# Match three electron clouds to three bonding curves

A single p electron with spin–orbit coupling can occupy a $p_{1/2}$ or a $p_{3/2}$ state, with angular momentum projection $m$ along $z$. Panel (a) shows the exact angular density $\rho$ of three such states, summed over spin and normalised to 1 over all directions. The distance from the centre to an outline is $4\pi\rho$ in that direction. Panel (b) shows the sigma character $w_\sigma$: the state's total weight, for both spins, on the p orbital pointing along a chosen bond axis.

**Which of the outlines A, B and C belongs to which curve in (b)? What factor converts one quantity into the other?**

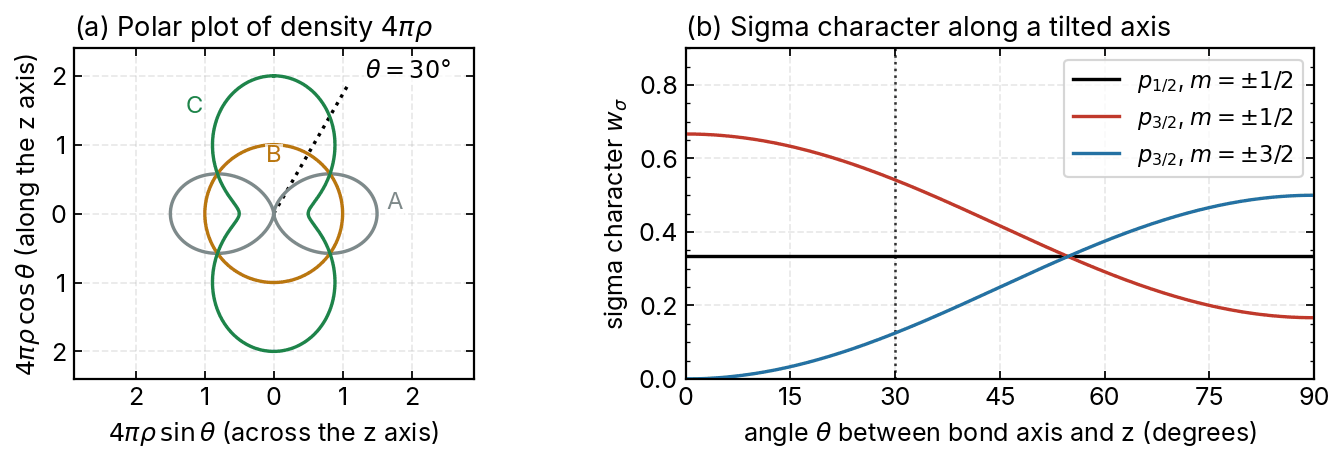

## Answer

A is $p_{3/2}$, $m=\pm3/2$; B is $p_{1/2}$, $m=\pm1/2$; C is $p_{3/2}$, $m=\pm1/2$. The factor is three:

$$4\pi\rho(\theta)=3\,w_\sigma(\theta)$$

## Line of reasoning

**Start with the link.** A density is read in one direction, whereas a sigma character is an overlap integrated over all directions. For a p electron they carry the same information. Split the state into the p orbital along the bond axis and the two perpendicular to it. Exactly on the axis, both perpendicular orbitals are zero, so only the sigma part contributes to the density there. The angular part of a normalised p orbital, squared on its own axis, is $3/4\pi$. Hence $\rho=(3/4\pi)\,w_\sigma$.

**Use the shapes.** Follow the vertical direction in (a). A closes to a point at the centre, so its curve in (b) must start at zero. C reaches farthest, so its curve must start highest. B keeps the same radius all the way round, which requires a horizontal line.

**Test the factor away from the symmetry axes.** The dotted ray in (a) leaves C about 0.8 across and 1.4 up. Its length to that point is

$$\sqrt{0.8^2+1.4^2}\approx1.6,\qquad \frac{1.6}{3}\approx0.5$$

Compare this with the red curve at the dotted line in (b). The same ray also cuts A, much closer to the centre; a third of that distance gives the height of the blue curve.

**Find the common crossing.** In the upper right of (a), all three outlines pass through one point. The angle of that point from the vertical is where the three curves in (b) must meet.

## What the circle fixes

The average of $4\pi\rho$ over all directions is 1 for any normalised state. A round cloud therefore has no choice of radius, and its sigma character must be $1/3$ along every axis. The other two thirds is pi character, even though the density is as round as that of an s electron.

The tip of C can be judged by the same scale. A pure $p_z$ orbital would reach 3, beyond the frame. The fraction of that distance which C attains is its sigma character along $z$.